# Transit time of a linearly graded AlGaAs-to-GaAs base

## Problem

An npn heterojunction bipolar transistor has a p-type base that is graded from AlGaAs at the emitter side, $x=0$, to GaAs at the collector side, $x=W_B$. The bandgap falls linearly across the base by a total of $\Delta E_g$. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Temperature | $T$ | 300 K |
| Total bandgap drop | $\Delta E_g$ | 100 meV |
| Base thickness | $W_B$ | 100 nm |
| Hole density in the base | $p$ | 4 × 10¹⁹ cm⁻³ |
| Collector current density | $J_C$ | 10⁵ A/cm² |
| Electron diffusion coefficient, assumed | $D_n$ | 30 cm²/s |
| Electron exit velocity, assumed, for part 5 | $v_x$ | 3 × 10⁷ cm/s |

The numerical results belong to the model defined by these data and the following premises:

- Transport is one-dimensional and follows the drift-diffusion equation, with the same $D_n$ throughout the base.
- The hole density and the effective densities of states of both bands are uniform.
- No hole current flows along $x$, and recombination in the base is neglected.
- The electrons are nondegenerate, so that the Einstein relation $D_n=\mu_n k_BT/q$ holds, with $q>0$ the elementary charge.
- In parts 1 to 4 and in part 6, collection is fast: the electron density at $x=W_B$ is set to zero.

Find:

1. the base transit time $\tau_B$, with a derivation of its formula;
2. the gain over an ungraded base, and the error of the pure-drift estimate;
3. the peak electron density, as a check of low injection;
4. the frequency limit set by the base charge;
5. the change in transit time when electrons leave the base at the finite velocity $v_x$;
6. the thickness at which a graded base has the same transit time as the ungraded base of thickness $W_B$, and the resulting change in base sheet resistance.

## Solution

### Part 1: transit time

**From bandgap to driving force.** Without hole current, the hole quasi-Fermi level is flat. Since the hole density and the valence-band density of states are uniform, the valence-band edge keeps a fixed distance from that level and is flat too. The whole bandgap change therefore appears in the conduction-band edge:

$$
\frac{dE_c}{dx}=\frac{dE_g}{dx}=-\frac{\Delta E_g}{W_B}.
$$

Electrons are pushed toward lower $E_c$, which here means toward the collector.

**Electron flux.** Let $\Phi$ be the number of electrons per unit area and time that move in the $+x$ direction. It is driven by the gradient of the electron quasi-Fermi level $E_{Fn}=E_c+k_BT\ln(n/N_c)$:

$$
\Phi=-\frac{\mu_n n}{q}\frac{dE_{Fn}}{dx}
=-\frac{\mu_n}{q}\left(n\frac{dE_c}{dx}+k_BT\frac{dn}{dx}\right).
$$

With the Einstein relation and the dimensionless drop

$$
\kappa=\frac{\Delta E_g}{k_BT},
$$

this becomes

$$
\Phi=D_n\left(\frac{\kappa}{W_B}\,n-\frac{dn}{dx}\right).
$$

The first term is drift at the velocity $v_d=\kappa D_n/W_B$, and the second is diffusion.

**Density profile.** In steady state and without recombination, $\Phi$ is independent of $x$. Set $u=x/W_B$ and multiply the flux equation by $e^{-\kappa u}$:

$$
\frac{d}{du}\left(n\,e^{-\kappa u}\right)=-\frac{\Phi W_B}{D_n}\,e^{-\kappa u}.
$$

Integration from $u$ to 1 gives

$$
n(u)=n(1)\,e^{-\kappa(1-u)}+\frac{\Phi W_B}{D_n}\int_u^1 e^{-\kappa(u'-u)}\,du'.
$$

Fast collection sets $n(1)=0$, and the remaining integral is elementary:

$$
n(u)=\frac{\Phi W_B}{\kappa D_n}\left[1-e^{-\kappa(1-u)}\right].
$$

**Stored charge over current.** The transit time is the number of stored electrons per unit area divided by the flux that they carry:

$$
\tau_B=\frac{W_B}{\Phi}\int_0^1 n(u)\,du .
$$

Since $\int_0^1 e^{-\kappa(1-u)}du=(1-e^{-\kappa})/\kappa$, the result is

$$
\boxed{\;\tau_B=\frac{W_B^2}{D_n}\,g(\kappa),\qquad
g(\kappa)=\frac{1}{\kappa}-\frac{1-e^{-\kappa}}{\kappa^2}\;}
$$

**Limits.** For small $\kappa$, the expansion $e^{-\kappa}=1-\kappa+\kappa^2/2-\kappa^3/6+\dots$ gives

$$
g(\kappa)=\frac12-\frac{\kappa}{6}+\dots,
$$

so that $\tau_B\to W_B^2/(2D_n)$, the diffusion time of an ungraded base. For large $\kappa$, the second term of $g$ falls as $1/\kappa^2$, and the leading behaviour is $\tau_B\simeq W_B^2/(\kappa D_n)=W_B/v_d$, the time to cross the base at the drift velocity.

**Numbers.** The dimensionless drop is

$\kappa$ = (100 meV)/(25.9 meV) = 3.87.

The bracket evaluates to $g(\kappa)$ = 0.193. The scale of the transit time is

$W_B^2/D_n$ = (1.00 × 10⁻⁵ cm)²/(30 cm²/s) = 3.33 ps.

Hence

$\tau_B$ = 3.33 ps × 0.193 = **0.644 ps**.

### Part 2: comparison with the two limits

An ungraded base with the same $W_B$ and $D_n$ has

$\tau_0=W_B^2/(2D_n)$ = 1.67 ps.

The grading shortens the transit by the factor

$\tau_0/\tau_B=1/(2g)$ = 2.59.

The pure-drift estimate uses the velocity

$v_d=\kappa D_n/W_B$ = 3.87 × (30 cm²/s)/(1.00 × 10⁻⁵ cm) = 1.16 × 10⁷ cm/s

and gives $W_B/v_d$ = 0.862 ps. This is 34 % above $\tau_B$.

The sign of this error follows from the profile. Pure drift assigns the density $\Phi/v_d$ to the whole base, whereas the density in the model falls to zero at the collector. The missing electrons are the second term of $g$, and that term is kept in the remaining parts.

How does the transit time pass from the diffusion limit to the drift limit as the bandgap drop grows? The plot shows $\tau_B$ against $\Delta E_g$ together with both limits, for fast collection with $W_B$ = 100 nm, $D_n$ = 30 cm²/s and $T$ = 300 K held fixed. The full result lies below both limits, approaching the ungraded value at small drops and the pure-drift line at large ones, and at the given drop of 100 meV it is still visibly below the drift line.

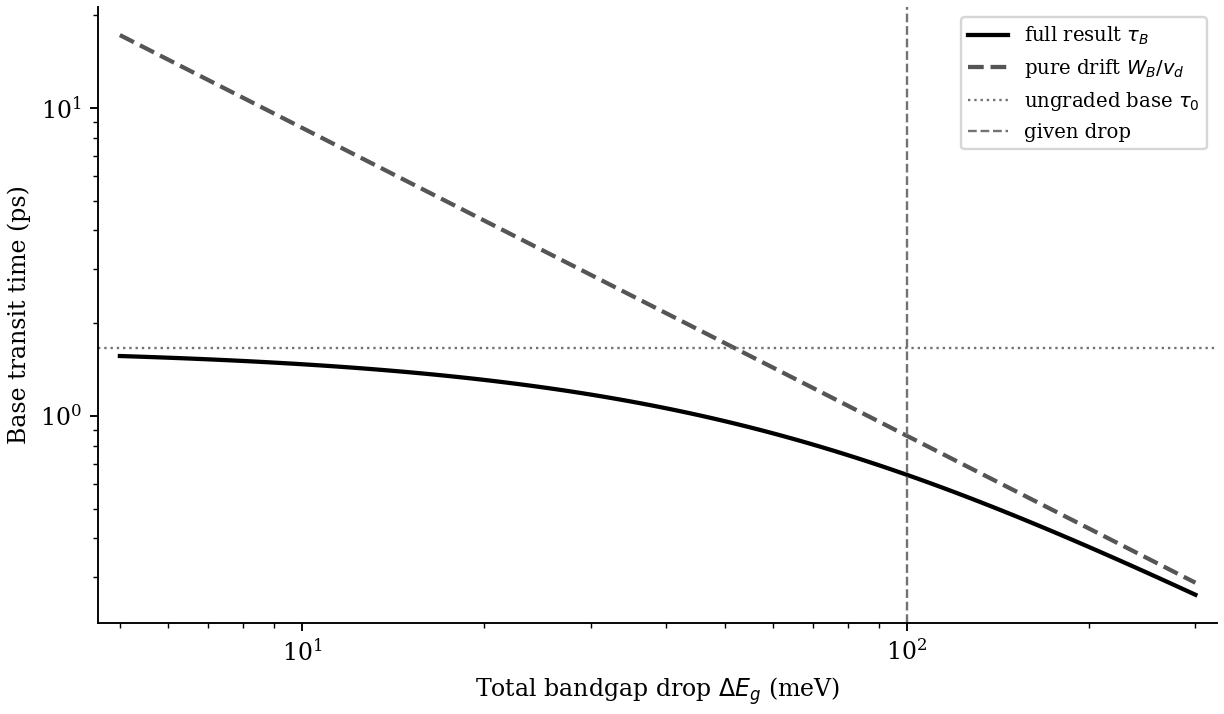

### Part 3: low injection

The derivation took the hole density as uniform, which requires that the injected electrons add little to it. Differentiating the profile gives

$$
\frac{dn}{dx}=-\frac{\Phi}{D_n}\,e^{-\kappa(1-x/W_B)}<0,
$$

so the density is highest at the emitter side:

$$
n(0)=\frac{\Phi W_B}{\kappa D_n}\left(1-e^{-\kappa}\right)=\frac{\Phi}{v_d}\left(1-e^{-\kappa}\right).
$$

The flux follows from the current density:

$\Phi=J_C/q$ = 6.24 × 10²³ cm⁻² s⁻¹.

Division by $v_d$ and multiplication by $1-e^{-\kappa}$ = 0.979 give

$n(0)$ = 5.27 × 10¹⁶ cm⁻³.

This is less than one percent of the hole density of 4 × 10¹⁹ cm⁻³, so the low-injection premise is consistent with the stated current. The base stores $\Phi\tau_B$ = 4.02 × 10¹¹ electrons per cm².

### Part 4: frequency limit from the base charge

Consider a small signal that varies slowly enough for the electron profile to follow its steady-state form. A change $\tilde J_C$ in collector current density then changes the stored electron charge per area by $\tau_B\tilde J_C$ in magnitude. Neutrality requires an equal change in hole charge, which the base contact supplies. At angular frequency $\omega$, the base current density is therefore

$$
\tilde J_B=i\omega\tau_B\,\tilde J_C,\qquad
\left|\frac{\tilde J_C}{\tilde J_B}\right|=\frac{1}{\omega\tau_B}.
$$

Extrapolated to a current gain of 1, this relation defines

$$
f_B=\frac{1}{2\pi\tau_B}.
$$

The graded base gives $f_B$ = **247 GHz**, against 95.5 GHz for the ungraded base. These values count the base charge alone. Any further delay in series with $\tau_B$ adds to it in the denominator and lowers the frequency.

### Part 5: finite exit velocity

Now let the electrons leave the base at velocity $v_x$, so that $\Phi=v_x\,n(1)$. The general profile from part 1 then keeps its first term, with $n(1)=\Phi/v_x$. Its contribution to the stored charge, divided by $\Phi$, is an additional time:

$$
\tau_x=\frac{W_B}{v_x}\int_0^1 e^{-\kappa(1-u)}\,du
=\frac{W_B}{v_x}\,\frac{1-e^{-\kappa}}{\kappa}.
$$

Numerically, $W_B/v_x$ = (1.00 × 10⁻⁵ cm)/(3 × 10⁷ cm/s) = 0.333 ps, and the factor from the grading is 0.253. Thus

$\tau_x$ = 0.0844 ps,

$\tau_B+\tau_x$ = **0.728 ps**.

The finite exit velocity lengthens the transit by 13 %, and the frequency limit falls to 219 GHz.

For $\kappa\to0$ the grading factor tends to 1, so the ungraded base carries the full $W_B/v_x$ and has a total transit time of 2 ps. With the exit term included, the grading shortens the transit by a factor of 2.75. This exceeds the factor found in part 2, because the grading reduces the exit term by a larger factor than the diffusion term.

The ratio $\tau_x/\tau_B$ also states what fast collection means:

$$
\frac{\tau_x}{\tau_B}=\frac{D_n}{W_Bv_x}\,\frac{1-e^{-\kappa}}{\kappa\,g(\kappa)}\ll1.
$$

At fixed $\kappa$, $D_n$ and $v_x$, this ratio grows as $1/W_B$, so thinning the base makes the exit term relatively more important.

### Part 6: trading speed for base resistance

The shorter transit can be spent on a thicker base. Return to fast collection and let the same total drop $\Delta E_g$ extend over a new thickness $W_g$, so that $\kappa$ is unchanged. Equal transit times require

$$
\frac{W_g^2}{D_n}\,g(\kappa)=\frac{W_B^2}{2D_n}
\quad\Longrightarrow\quad
W_g=\frac{W_B}{\sqrt{2g(\kappa)}}.
$$

This gives

$W_g$ = (100 nm)/0.621 = **161 nm**.

For a uniform hole mobility $\mu_p$, the base sheet resistance is $R_s=1/(q\,p\,\mu_p W)$, where $W$ is the base thickness. If $p$ and $\mu_p$ are the same in both bases, the ratio of the sheet resistances is

$R_s(W_g)/R_s(W_B)=W_B/W_g$ = 0.621.

The graded base thus has a sheet resistance lower by 38 % at the transit time of the ungraded one.

## Results

| Quantity | Graded base | Ungraded base |
|---|---|---|
| Transit time, fast collection | 0.644 ps | 1.67 ps |
| Frequency limit $f_B$, fast collection | 247 GHz | 95.5 GHz |
| Transit time with exit velocity $v_x$ | 0.728 ps | 2 ps |
| Thickness for equal transit time, fast collection | 161 nm | 100 nm |